Dear colleague,

If a crack's initial half length is a₀ and its resistance rises as the n-th power of the extension, each tip advances stably by n a₀/(1 − n) while the load is raised, and at that extension the crack becomes unstable under load control. Below I derive this twice, first from the slopes of two curves and then from an inequality without any derivative. The numbers belong to a model ceramic plate of the kind of your silicon nitride substrate, and its elongated grains enter through the rising resistance.

PREMISES AND CONVENTIONS

A wide, linear elastic plate contains a straight through-crack of total length 2a. A uniform remote tensile stress σ acts at right angles to it. The crack starts at a = a₀, and x is the extension of each tip, so that

a = a₀ + x.   (1)

The energy release rate G is the energy released per unit of new crack area at one tip, at fixed σ. For this geometry

G = πσ²a/E′,   (2)

where E′ is Young's modulus E in plane stress and E/(1 − ν²) in plane strain, with ν as Poisson's ratio. The resistance R is the energy consumed per unit of new crack area at one tip. Its law is

R = C x^n,   0 < n < 1,   C > 0.   (3)

The work done against grains that bridge the crack is counted in R, and G is calculated for crack faces free of traction. Extension is counted from a starting crack without bridges. Its resistance is that of the tip alone, and law (3) assumes this to be zero: R(0) = 0.

Load control means that σ is prescribed and does not respond to crack growth. I take σ to be raised slowly from zero. The crack advances where G > R and rests where G = R, without inertial overshoot. A resting crack is stable if a small further advance at fixed σ brings it to G < R.

Both tips obey (3) and, in a uniform stress field, both have the same G. Since R increases strictly with extension, two tips in equilibrium must have the same extension. One variable x therefore describes the growth.

FIRST DERIVATION: COMPARING SLOPES

Equilibrium requires G = R, or

πσ²(a₀ + x)/E′ = C x^n.   (4)

To test its stability, hold σ fixed and let x increase slightly. The driving force changes at the rate

dG/dx = πσ²/E′ = G/a = R/a,

where the last step uses equilibrium. The resistance changes at the rate

dR/dx = nC x^(n−1) = nR/x.

The difference of the two slopes is

d(G − R)/dx = R(1/a − n/x)
            = R[x − n(a₀ + x)]/(xa)
            = R[(1 − n)x − na₀]/(xa).   (5)

R, x and a are positive, so the square bracket decides the sign. It is negative for small x, and there a small advance leaves the crack with too little driving force: the equilibrium is stable. The bracket vanishes at

x_c = na₀/(1 − n),   (6)

and is positive beyond it. At x_c the straight line G(x) touches the curve R(x), with equal values and equal slopes. This is the tangency condition.

At the point of contact the slopes no longer decide, so the next derivative is needed. G is linear in x at fixed σ, and hence

d²(G − R)/dx² = n(1 − n)C x^(n−2) > 0.   (7)

G − R and its slope are both zero at x_c, and its curvature is positive. A small advance from x_c therefore gives G > R, and the crack runs. The point of tangency is itself unstable against advance.

It remains to show that slow loading brings the crack to this point. Solve (4) for the stress:

σ² = (E′C/π) x^n/(a₀ + x).   (8)

The logarithmic derivative of (8) is

d ln σ²/dx = n/x − 1/(a₀ + x) = [na₀ − (1 − n)x]/(xa).   (9)

It is positive for x < x_c. Each increase of load thus carries the crack a little further along the stable branch, until the load reaches its maximum at x_c. The half length there is

a_c = a₀ + x_c = a₀/(1 − n).   (10)

Putting (6) into (8) gives the load at instability:

σ_c² = (E′C/π) n^n (1 − n)^(1−n) a₀^(n−1).   (11)

This completes the first derivation.

SECOND DERIVATION: AN INEQUALITY FOR THE WHOLE CURVE

The second route asks at which loads the crack can come to rest anywhere. It starts again from (1) to (3) and uses the weighted inequality of arithmetic and geometric means. For positive p and q and weights 1 − n and n between 0 and 1,

(1 − n)p + nq ≥ p^(1−n) q^n,   (12)

with equality if and only if p = q.

Choose p = a₀/(1 − n) and q = x/n. The left side of (12) becomes a₀ + x, which is the half length a. Hence, for every x > 0,

a₀ + x ≥ [a₀/(1 − n)]^(1−n) (x/n)^n.   (13)

Let

M = n^n (1 − n)^(1−n) a₀^(n−1).

Then (13) reads

x^n/(a₀ + x) ≤ M.   (14)

Equality holds if and only if a₀/(1 − n) = x/n, that is, at x = na₀/(1 − n). Call this extension x_c. It has been found without a slope.

Now form the ratio of resistance to driving force:

R/G = [E′C/(πσ²)] x^n/(a₀ + x) ≤ σ_c²/σ²,   σ_c² = E′CM/π.   (15)

The bound is reached at x_c and nowhere else. Three cases follow.

Case 1, σ < σ_c. At x = 0 the resistance is zero and the driving force is positive for any σ > 0. At x_c, (15) gives R/G = σ_c²/σ² > 1. Both functions are continuous, so they cross somewhere between 0 and x_c. An advancing crack stops at the first crossing, which I call x_s.

When σ is raised, G increases at every x. The new G then exceeds R on the whole interval from 0 to the old x_s, and the new stopping point lies further on. Thus x_s grows with load and stays below x_c as long as σ < σ_c.

Case 2, σ approaches σ_c from below. The increasing and bounded x_s has a limit, which is positive and no larger than x_c. By continuity G = R at this limit when σ = σ_c. According to (15), equality at σ_c occurs at x_c alone. The limit is therefore x_c, and slow loading uses up the full stable extension.

Case 3, σ = σ_c or σ > σ_c. At σ_c, every extension beyond x_c has G > R, so a crack displaced forward from x_c finds no later resting place. Above σ_c, G > R at every extension, and no resting place exists at all. The crack is unstable under load control.

The three cases give the stable extension na₀/(1 − n), and M gives the critical stress (11) again.

NUMBERS FOR A MODEL SUBSTRATE

Take an initial half length a₀ = 0.12 mm. The following parameters are assumed: n = 0.4, E′ = 320 GPa, and a resistance of 60 J/m² at an extension of 0.1 mm. The last pair fixes C, since (3) can be written as R = R₁(x/ℓ)^n with C = R₁/ℓ^n. Here R₁ is the resistance at the reference extension ℓ.

From (6), (10), (3) and (11) the model gives:

stable extension of each tip:  x_c = 0.0800 mm
half length at instability:    a_c = 0.200 mm
resistance at instability:     R(x_c) = 54.9 J/m²
stress at instability:         σ_c = 167 MPa

The total crack length grows by 2x_c, or 0.160 mm. If your microscope records the distance between the tips, halve its increase before you compare it with (6).

The plot below shows R and G against the extension of each tip for this model, with a₀ = 0.12 mm, n = 0.4, E′ = 320 GPa and R₁ = 60 J/m² at ℓ = 0.1 mm held fixed. At 0.9 σ_c the line G crosses R before x_c, and the crack comes to rest there. At σ_c the line touches R at x_c alone, and at the highest load shown it lies above R throughout.

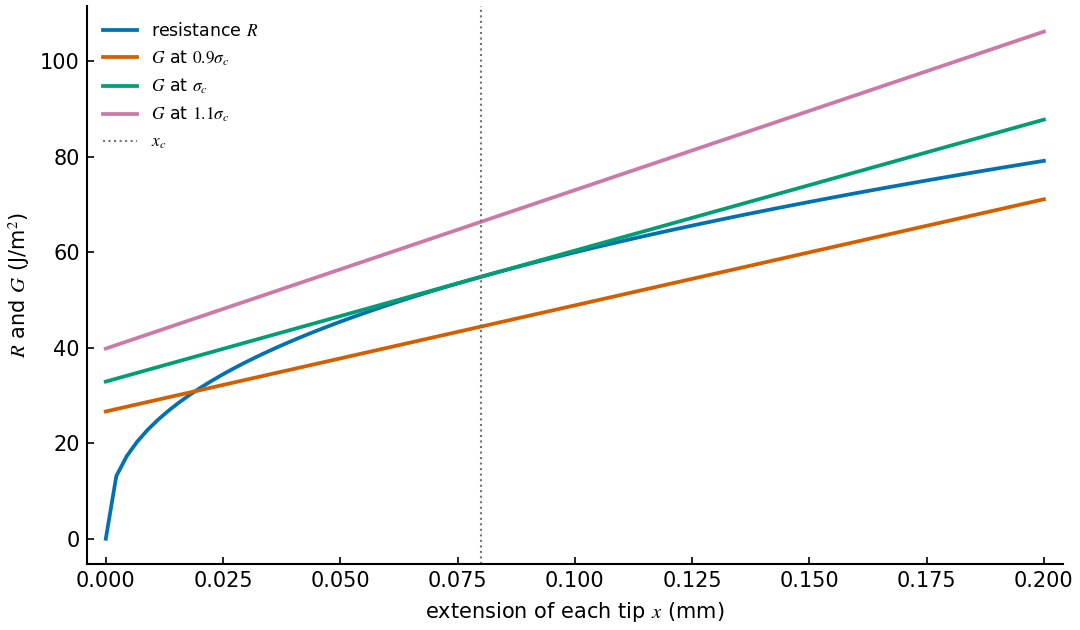

The extension x_c contains neither C nor E′. A plate with larger C and the same n, a₀ and E′ reaches the same extension at a higher stress. The stress also carries information about n, because (11) gives

σ_c ∝ a₀^(−(1−n)/2).   (16)

For plates that share C, E′ and n, a plot of ln σ_c against ln a₀ is a straight line of slope −(1 − n)/2. In the model, doubling a₀ multiplies the critical stress by 0.812. You can thus obtain n from peak loads and use (6) to predict the extension.

HOW CLOSE TO THE PEAK YOU MUST MEASURE

Let u = x/x_c. Dividing (8) by its value at x_c, and using a₀ = (1 − n)a_c and x_c = na_c, gives

(σ/σ_c)² = u^n/(1 − n + nu).   (17)

The root with u < 1 is the stable crack. For the model:

σ/σ_c = 0.8:   x/x_c = 0.109
σ/σ_c = 0.9:   x/x_c = 0.238
σ/σ_c = 0.99:   x/x_c = 0.659

At the last of these loads the crack still lacks 34.1 percent of its stable extension, although the load lacks 1 percent of its peak. The reason is the flat top of (8). Expanding the logarithm of (17) about u = 1 gives, to leading order,

1 − σ/σ_c ≈ n(1 − n)(1 − u)²/4.   (18)

The missing load is quadratic in the missing extension. Near the peak, a small error in load therefore becomes a much larger relative error in extension. An extension read from the last image before failure is a lower bound on x_c under the stated premises, and the load of that image tells you through (17) how far below x_c it lies.

WHAT EACH ROUTE ASSUMES

Both routes share the elastic plate, the traction-free driving force (2), the resistance law (3), slow loading and prescribed stress. They differ in what they ask of the two curves.

The first route assumes that R can be differentiated at the equilibrium. It is a local argument: it compares the crack with its immediate neighbours. In return, it does not need a power law until the slope of R is inserted. For any differentiable R, tangency with (2) means

dR/dx = R/a,   (19)

and the power law then turns (19) into (6).

The second route assumes continuity and uses no derivative of G or R. It needs the power form from the start, because (12) is matched to the product x^n. In return, it is global: it covers every extension at once and proves that no later resting place exists at σ_c.

The shared premise R(0) = 0 deserves a separate test in your data. Suppose that the crack has a threshold R₀ > 0 and that

R = R₀ + C x^n.   (20)

The crack then stays at a₀ until πσ²a₀/E′ = R₀. Inserting (20) into (19) and multiplying by a gives

C x^(n−1)[na₀ − (1 − n)x] = R₀.   (21)

The left side falls steadily from infinity at x → 0 to zero at x = na₀/(1 − n). Equation (21) therefore has one root in this interval. Beyond the interval the left side is negative and there is no root. A threshold shortens the stable extension.

With an assumed R₀ = 20 J/m² and the other model parameters unchanged, growth begins at 130 MPa and becomes unstable at 198 MPa. The stable extension is now 0.0454 mm instead of 0.0800 mm. If you see a finite load at which growth begins, use (21) in place of (6).

WHY ONE TIP DOES NOT RUN AHEAD

Equal extensions were shown to be necessary for equilibrium. Their stability can be tested by giving the tips separate extensions x₁ and x₂. The half length is then a = a₀ + (x₁ + x₂)/2. Per unit plate thickness, the potential energy of the loaded plate plus the energy consumed by growth is, up to a constant,

U = −πσ²a²/E′ + C[x₁^(n+1) + x₂^(n+1)]/(n + 1).   (22)

Its derivative with respect to x₁ is R(x₁) − G, as it should be for one tip. Write g = πσ²/E′ and r = dR/dx at x₁ = x₂ = x. The matrix of second derivatives has r − g/2 on the diagonal and −g/2 off it. Its eigenvalues are

r − g  for equal advances,
r      for opposite changes.   (23)

Since r > 0, opposite changes raise the energy to second order. Equal advances lose their stability when r = g, which is the tangency condition of the first derivation. Up to the critical load the two tips thus share the growth, and each contributes na₀/(1 − n).